Least energy for complete debonding with Gaussian pulses

A device wafer is held on a glass carrier by a polymer adhesive with a light-absorbing release layer. A pulsed laser is scanned over the carrier and ablates the release layer through the glass. The problems below find the beam radius, peak fluence and pulse spacing that release the whole area with the least energy. They rest on four premises.

1. In the plane of the release layer each pulse has the circular Gaussian fluence (energy per area)

F(r) = F₀ exp(−2r²/w²),  (1)

where r is the distance from the pulse centre, F₀ the peak fluence and w the 1/e² radius. Fluences and the pulse energy E refer to this plane.

2. The threshold is local. A point is released when a single pulse gives it a fluence of at least Fth, which has the same value everywhere.

3. The pulses are independent. Exposure below threshold leaves no memory, and no pulse changes the threshold or the profile for a later one.

4. Debonding is complete when every point of the layer has been released.

We write x = F₀/Fth and take x > 1, so that a pulse releases a finite area.

Problem 1. The energy budget of one pulse

Find the energy of a pulse and the radius of the disc it releases. Divide the energy into the part needed to bring the disc to threshold, the part that falls outside the disc, and the surplus inside it. For which x is the needed share largest?

Solution. Integrating (1) over the plane gives

E = ∫₀^∞ F(r) 2πr dr = (π/2) w²F₀.  (2)

The fluence falls monotonically with r, so the released region is a disc whose radius rₜ satisfies F(rₜ) = Fth. Taking logarithms,

rₜ² = (w²/2) ln x.  (3)

Bringing this disc just to threshold takes the energy πrₜ²Fth. By (2) and (3) its share of the pulse energy is

η = πrₜ²Fth/E = (ln x)/x.  (4)

The integral in (2), taken from rₜ outward, equals E exp(−2rₜ²/w²) = E/x. The share 1/x therefore falls outside the disc and, by premise 3, achieves nothing. The remainder, 1 − (1 + ln x)/x, is the surplus above threshold inside the disc.

The derivative dη/dx = (1 − ln x)/x² is positive for x < e and negative for x > e, so η is largest at x = e. There the needed share is 1/e, or 36.8 %. An equal share falls outside the disc, and the surplus is 1 − 2/e, or 26.4 %.

Problem 2. Covering the plane with a square grid

The pulse centres form an unbounded square grid of pitch p. (a) Find the largest pitch that gives complete debonding. (b) Find the fraction of the area that stays bonded when p/2 ≤ rₜ ≤ p/√2.

Solution. (a) Assign to each grid point the square cell of side p centred on it. No other grid point is nearer to a point of this cell, because the squared distance is a sum of two terms, one for each grid direction, and the cell's own centre minimises both. Since the pulses are identical and F decreases with distance, a point is released precisely when the pulse of its own cell releases it.

The points of a cell farthest from its centre are the corners, at the distance p/√2. Complete debonding is therefore equivalent to rₜ ≥ p/√2, that is, to

F₀ exp(−p²/w²) ≥ Fth,  or  p ≤ w √(ln x).  (5)

Four pulses reach each corner with equal fluence. By premise 3 their contributions do not add, so each must reach the threshold there by itself.

(b) In the stated range the disc crosses all four sides of its cell without reaching the corners. Each side cuts off a circular segment of area

rₜ² arccos(p/(2rₜ)) − (p/2) √(rₜ² − p²/4).

The released area in the cell is πrₜ² less four such segments. With ρ = 2rₜ/p, which lies between 1 and √2, the bonded fraction is

u = 1 − (π/4)ρ² + ρ² arccos(1/ρ) − √(ρ² − 1).  (6)

At ρ = 1 neighbouring discs touch and u = 1 − π/4. At ρ = √2 the fraction vanishes, in agreement with (5). Between these limits the bonded material forms separate islands, one around each point where four cells meet.

Problem 3. The least mean dose

The mean dose D is the energy delivered per unit area of the grid. (a) Minimise D subject to complete debonding. (b) Find the range of x in which the dose can be kept within 10 % of the minimum. (c) Repeat part (a) for a triangular grid.

Solution. (a) There is one pulse per cell, so D = E/p². For a given pulse the dose is least at the largest pitch that (5) allows. Inserting p² = w² ln x and using (2),

D = (π/2) Fth x/ln x.  (7)

The beam radius has cancelled. The function x/ln x diverges both as x → 1 and as x → ∞. Its derivative, (ln x − 1)/(ln x)², changes sign once, from negative to positive, at x = e. There ln x = 1, and (5) gives p = w. The optimum is thus

F₀ = e Fth,  p = w,  Dmin = (πe/2) Fth ≈ 4.27 Fth.  (8)

The two factors in Dmin have separate origins. The factor e is 1/η for the best single pulse of Problem 1. The factor π/2 is the ratio of the disc area πrₜ² to the area 2rₜ² of the inscribed square cell, and is the cost of overlap.

(b) Equations (5) and (7) give these values at the largest allowed pitch.

x = 3/2:  p/w = 0.637,  D/Fth = 5.81
x = 2:  p/w = 0.833,  D/Fth = 4.53
x = e:  p/w = 1,  D/Fth = 4.27
x = 4:  p/w = 1.18,  D/Fth = 4.53
x = 8:  p/w = 1.44,  D/Fth = 6.04

The ratio D/Dmin equals x/(e ln x). Setting it to 1.1 and solving numerically on either side of x = e gives x = 1.87 and x = 4.49. Any peak fluence between these multiples of Fth keeps the dose within the stated limit, provided the pitch is adjusted to w √(ln x).

(c) Let the pulse centres be the vertices of equilateral triangles of side d. The point of a triangle farthest from its nearest vertex is the centre, at the distance d/√3, so the largest spacing is d = √3 rₜ. The area per pulse is then (√3/2)d² = (3√3/2)rₜ², and (2) and (3) give

D = (2π/(3√3)) Fth x/ln x.

The overlap factor has changed, but the dependence on x has not. The optimum is again x = e, now with d = √(3/2) w and a dose of 3.29 Fth. This is 4/(3√3) = 0.770 times the square-grid value, so (8) is a minimum among square grids and not among all patterns. The remaining problems use the square grid.

How much dose does it cost to miss the optimum peak fluence? The plot shows D/Fth against x for both grids, each at its largest allowed spacing: the curves have their minimum at x = e and rise steeply toward x = 1, but only slowly toward higher fluence. The square-grid curve stays below the horizontal line, 10 % above Dmin, between x = 1.87 and x = 4.49.

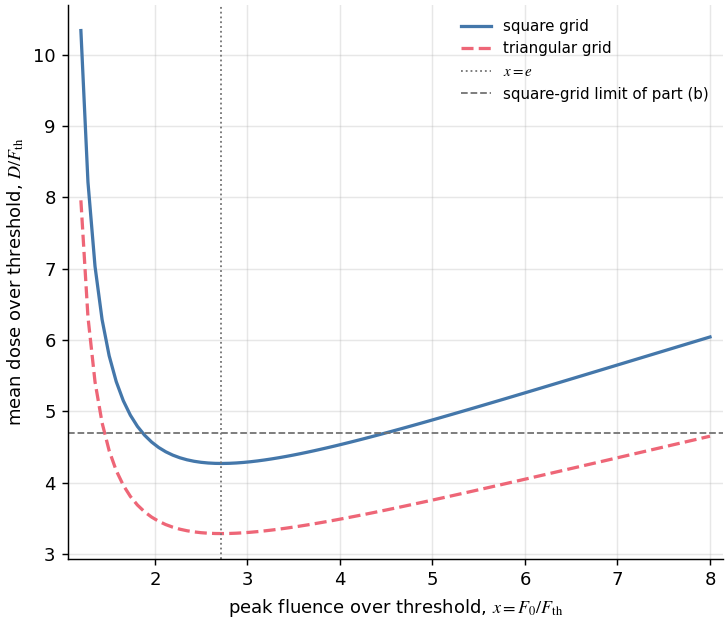

Problem 4. The least pulse energy

(a) The pitch is prescribed and the beam radius is free. Find the least pulse energy for complete debonding. (b) The pulse energy is prescribed and the beam radius is free. Find the largest pitch. (c) The beam radius is prescribed and the pitch is free. Does minimising the pulse energy also minimise the dose?

Solution. (a) By (5) the peak fluence must be at least Fth exp(p²/w²). By (2) the pulse energy must then be at least

E = (π/2) w²Fth exp(p²/w²).  (9)

At fixed p its logarithmic derivative is

d(ln E)/dw = (2/w)(1 − p²/w²),

which is negative for w < p and positive for w > p. The minimum lies at w = p, where F₀ = e Fth and

Emin = (πe/2) Fth p².  (10)

This is the optimum (8) again, since at fixed pitch E and D differ by the constant factor p².

(b) At fixed E, equation (2) gives x = 2E/(πw²Fth), and the largest pitch obeys

p² = 2rₜ² = w² ln[2E/(πw²Fth)].

The derivative of the right side with respect to w² is ln x − 1. As w grows, x falls, so this derivative passes from positive to negative at x = e. Both rₜ and p are therefore largest for

w = p = √(2E/(πe Fth)).  (11)

(c) It does not. At fixed w, the energy (9) decreases toward (π/2)w²Fth as p → 0, while the dose E/p² diverges. The least dose at that radius is reached at p = w, with e times this limiting pulse energy. The condition F₀ = e Fth thus minimises the energy per area at any given radius, and the energy per pulse at any given pitch.

Problem 5. Margins for energy and position errors

At the optimum the cell corners receive the threshold fluence with nothing to spare. Suppose now that the nominal pulse energy E is prescribed, that any pulse may fall short of it by a fraction up to δ < 1, and that any pulse centre may lie up to a distance s from its grid point. All pulses have the same radius w. Find the radius and pitch that guarantee complete debonding with the least nominal dose E/p².

Solution. Let rₜ now denote the released radius of the weakest pulse, whose energy is (1 − δ)E. Every point lies within p/√2 of a grid point and hence, by the triangle inequality, within p/√2 + s of an actual pulse centre. The condition

rₜ ≥ p/√2 + s

is therefore sufficient. It is also necessary for a guarantee, because the allowed errors include the case in which all pulses are weakest and all are displaced by s directly away from one cell corner.

The largest safe pitch is √2 (rₜ − s). Since s is fixed, the best radius is the one that maximises rₜ, which Problem 4(b) supplies on replacing E by (1 − δ)E. At that radius rₜ = w/√2. Marking the values with margin by the index m,

wₘ = √(2(1 − δ)E/(πe Fth)),  pₘ = wₘ − √2 s,  (12)

provided wₘ > √2 s. The weakest pulse has the peak fluence e Fth, so the nominal peak fluence is e Fth/(1 − δ). The nominal dose is

Dₘ = E/pₘ² = Dmin/[(1 − δ)(1 − √2 s/wₘ)²].  (13)

For δ = 0 and s = 0 these expressions reduce to (11) and (8).

Problem 6. Scanning a 300 mm glass carrier at 355 nm

A carrier of diameter 300 mm is debonded with a scanned 355 nm laser. Take a model system with the following assumed parameters at this wavelength: a threshold Fth = 150 mJ/cm², a carrier transmittance T = 0.9, a mean power P = 10 W incident on the glass, and a repetition rate f = 50 kHz. All results below belong to this model.

(a) Find the optimum beam radius, pitch, peak fluence and scan speed. (b) Find the number of pulses, the total energy and the exposure time, and bound the correction from the carrier edge. (c) Find the exposure time if the beam is focused to half the optimum radius and the pitch is readjusted. (d) Assume an energy shortfall of up to δ = 5 % and a position error of up to s = 10 µm. What stays bonded with the settings of (a) if every pulse is weak by δ but correctly placed? Which settings guarantee release under both errors?

Solution. (a) The energy reaching the release layer is E = TP/f = 180 µJ per pulse. With this energy prescribed, (11) gives

w = p = 168 µm.

The peak fluence is e Fth = 408 mJ/cm², and the mean dose is Dmin = 640 mJ/cm². Each pulse releases a disc of radius w/√2 = 119 µm. The beam must advance by one pitch per pulse, so the scan speed is pf = 8.38 m/s, and adjacent scan lines are one pitch apart.

(b) With the carrier radius R, the area is A = πR² = 707 cm². Counting one pulse per area p² gives

N = A/p² = 2.52 × 10⁶.

The release layer receives NE = Dmin A = 453 J, for which 503 J must fall on the glass. The exposure time, defined as the time spent firing at the rate f, is

t = N/f = (πe/2) Fth A/(TP) = 50.3 s.  (14)

The repetition rate has cancelled from the last form. At fixed mean power a higher rate lowers E and the optimum cell area p² in the same proportion.

To cover the edge, fire a pulse at every grid point whose cell meets the carrier. These cells cover the disc of radius R and, since a cell has the diagonal √2 p, lie inside a disc of radius R + √2 p. Their number is therefore between A/p² and (1 + √2 p/R)² A/p². The edge raises the pulse count, energy and time by at most 0.32 %.

(c) Halving w at fixed E raises x from e to 4e. By (5) the largest pitch becomes √(1 + ln 4) times the halved radius, or 129 µm. By (7) the dose, and with it the time, grows by the factor 4/(1 + ln 4) = 1.68. The exposure takes 84.3 s, although the peak fluence is four times as high.

(d) With p = w and x = (1 − δ)e, equation (3) gives

ρ = √(2[1 + ln(1 − δ)]) = 1.377.

This lies between 1 and √2, so (6) applies and gives a bonded fraction of 0.136 %. Over the carrier, an area uA = 96.3 mm² stays bonded, divided into islands of 38.3 µm² at the cell corners. Debonding is incomplete.

The settings that guarantee release follow from (12): wₘ = 163 µm and pₘ = 149 µm, with a nominal peak fluence of 429 mJ/cm² and a scan speed of 7.46 m/s. By (13) the nominal dose is 808 mJ/cm², which is 1.26 times Dmin. Counted as in (14), the exposure time of the carrier is 63.5 s with these margins, against the minimum of 50.3 s for error-free pulses at F₀ = e Fth and p = w.